A saturated long-channel MOSFET passes from exponential to square-law behaviour as its gate voltage rises. Let $v$ be the pinch-off voltage minus the source voltage, in thermal voltages. One way to cover the whole range with a single formula is

$$i_a=\left[\ln\left(1+e^{v/k}\right)\right]^k .$$

The figure compares this, for one fixed integer $k$, with the current $i$ of an ideal charge-based model with constant mobility. Both currents are in units of the same constant $I_0$. In that model the scaled charge $q$ at the source obeys $v=2q+\ln q$, and $i=q^2+q$.

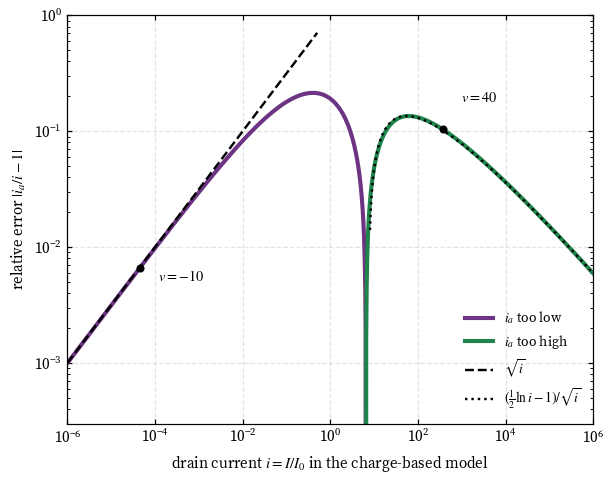

**Task.** Cover the two formulas in the legend. Was the figure drawn with $k=2$, $3$ or $4$? Find one argument on the purple side and an independent one on the green side.

**The purple side**

Follow the purple curve from $i=10^{-6}$ to $10^{-4}$ and count the decades it climbs.

To interpret the count, put $y=e^{v/k}$, which is small here. Then $\ln(1+y)\simeq y(1-y/2)$, and the $k$-th power gives

$$i_a\simeq y^k\left(1-\tfrac{k}{2}\,y\right).$$

The model current is $i\simeq e^v=y^k$, with relative corrections only of order $y^k$. These are negligible beside $y$ for all three candidates. The formula is therefore too low, by a fraction

$$\left|\frac{i_a}{i}-1\right|\simeq\frac{k}{2}\,i^{1/k}.$$

On logarithmic axes this is a straight line of slope $1/k$. Over two decades of current, the error should climb by 1 decade for $k=2$, by 2/3 for $k=3$ and by 1/2 for $k=4$. Your count picks out $k=2$.

The height gives a second test. At the left edge, $k=3$ would put the error at about 1.5% and $k=4$ at about 6%. Compare that with where the purple curve starts.

**The green side**

For large $v$ the formula tends to $(v/k)^k$, while the model tends to $v^2/4$. With $k=3$ or $4$ the ratio of the two would grow without limit, and so would the error. Beyond its maximum the green curve falls, so again $k=2$.

The way it falls reveals more. Between $i=10^4$ and $10^6$, a pure $1/\sqrt{i}$ law would lose exactly one decade. The green curve loses visibly less. The cause is the logarithm in the charge equation: for $k=2$ the formula squares $v/2=q+\tfrac12\ln q$, whereas the model needs $q^2+q$. To leading order the error is

$$\frac{\ln q-1}{q},\qquad q\simeq\sqrt{i}.$$

From $q=100$ to $q=1000$ the denominator grows tenfold, but the numerator also grows, from 3.6 to 5.9. The error shrinks only about sixfold. Uncover the legend: the dotted curve is this expression.

This slow decay matters in practice. At room temperature the point marked $v=40$ corresponds to about 1 V, and the error there is still close to its green maximum. Reaching the right edge of the figure would take about 52 V, so that end shows the mathematics of the limit rather than a usable transistor.

**Use it on a new case**

Someone models the same transistor with $k=3$, arguing that only weak inversion matters to them, and there every $k$ gives the correct exponential. How small must $i$ be for the error to drop to 0.1%? How does that compare with the curve drawn here?

**Answer.** Set $\tfrac32\,i^{1/3}=10^{-3}$. Then

$$i=\left(\frac{10^{-3}}{1.5}\right)^3\simeq3\times10^{-10}.$$

Now find where the purple curve passes through 0.1%: the $k=3$ formula needs a current more than three thousand times smaller. The two formulas share the same exponential limit, but the exponent $1/k$ decides how soon they reach it.